**One-band approximations to decay in a gap.** An electron whose energy lies in the band gap of a semiconductor cannot propagate there. Its wavefunction penetrates from a contact with an amplitude proportional to $e^{-\kappa x}$, and the density that survives a film of thickness $d$ carries the factor $e^{-2\kappa d}$. The decay constant $\kappa$ depends on the depth $\epsilon$ of the energy below the conduction edge.

In the simplest two-band model, the curvature of the conduction and valence bands at their edges comes entirely from the coupling between them. Both edge masses then have the same value $m$, and the decay constant obeys

$$\kappa^2=\frac{2m\epsilon}{\hbar^2}\left(1-\frac{\epsilon}{E_g}\right),$$

where $E_g$ is the gap. The bracket comes from the valence band: the decaying state mixes both bands, and it must turn into a propagating wave at either edge, so $\kappa$ vanishes at both.

Many calculations keep only one parabolic band, which is simpler to handle. Three versions are in question, each exact at a different energy.

| One-band version | $\kappa^2$ | Agrees with two bands at |
|---|---|---|
| electron, mass $m$ | $2m\epsilon/\hbar^2$ | the conduction edge |
| electron, mass $m/2$ | $m\epsilon/\hbar^2$ | midgap (and trivially at the conduction edge, where both vanish) |
| hole, mass $m$ | $2m(E_g-\epsilon)/\hbar^2$ | the valence edge |

The example below evaluates these formulas with rough room-temperature values for InGaAs, $E_g=0.75$ eV and $m=0.040$ free-electron masses. Panel (a) gives $\kappa$ itself. Panel (b) gives the factor by which each one-band exponential differs from the two-band one for a 5 nm film; a value of 1 means agreement.

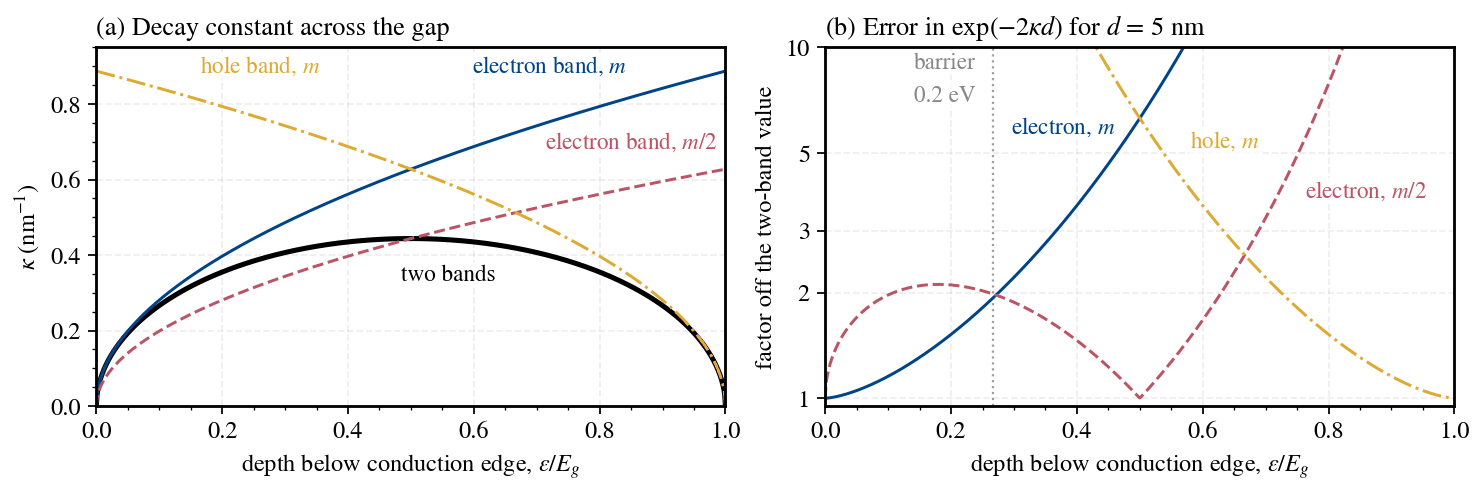

**Ranges of use.** The best one-band version at any depth is the lowest curve in panel (b). Followed from left to right, this lowest path changes colour twice: from blue to dashed red, then from dashed red to yellow. Both changes can be located by hand.

At the first, the two electron versions have errors of equal size but opposite sign. In panel (a) the blue curve lies above the black one there and the dashed curve below it, so the black curve is halfway between them. Dividing all three decay constants by $\sqrt{2m\epsilon}/\hbar$ gives

$$1+\frac{1}{\sqrt2}=2\sqrt{1-\frac{\epsilon}{E_g}},\qquad \frac{\epsilon}{E_g}\approx0.27.$$

At the second, the dashed and yellow curves cross in panel (a) as well, so the two decay constants are equal: $\epsilon/2=E_g-\epsilon$, or $\epsilon/E_g=2/3$. Neither position contains $m$, $E_g$ or $d$ separately. The division of the gap into three ranges is therefore the same for any material described by this two-band formula, and for any film thickness.

**Size of the error.** Thickness changes the heights in panel (b), though not the crossings. Since the error factor is $e^{2|\Delta\kappa|d}$, with $\Delta\kappa$ the error in the decay constant, doubling the film squares it. At the second change of colour the factor is about 2.6 for 5 nm, and so about 7 for 10 nm. Even the best one-band choice becomes poor there in a thick film.

**A contact near the first crossing.** Metals on n-type InGaAs tend to give a barrier of roughly 0.2 eV, marked by the dotted line. It falls almost exactly where the two electron versions exchange places. The height of their crossing gives the error of either one, but the direction has to be taken from panel (a): mass $m$ makes the exponential too small, mass $m/2$ too large. Two one-band calculations of the same contact, differing only in this choice of mass, therefore disagree with each other by the *square* of the factor read at the crossing. The average of their two decay constants, on the other hand, is almost the two-band value at this depth.

**Agreement at one energy.** The sharp tip of the dashed curve at midgap marks a change of sign in its error. The mass $m/2$ reproduces the value of $\kappa$ there, but not its slope: in panel (a) the black curve is level where the dashed one is still climbing. Going from $\epsilon/E_g=0.5$ to 0.6 raises the dashed $\kappa$ by about 10% and lowers the black one by about 2%, which already costs a factor of about 1.7 in the 5 nm exponential. A mass adjusted to the decay at one energy thus does not supply the energy dependence.

The blue curve behaves differently at its own point of agreement. It leaves the value 1 gently at the conduction edge, because its relative error in $\kappa$ starts from zero and grows as $\epsilon/(2E_g)$. The relative error of the $m/2$ version stays near 29% close to that edge; its exponential recovers only because $\kappa$ itself goes to zero.

**Choice of method.** For states confined to one of the three ranges, the matching one-band version may suffice in a thin film. For energies spread across the gap, the two-band formula is preferable, and it needs only $E_g$ and $m$. It remains a model: it omits the heavy-hole band, which matters especially towards the valence edge, and the exponential is not a complete transmission probability, which also contains prefactors from the interfaces.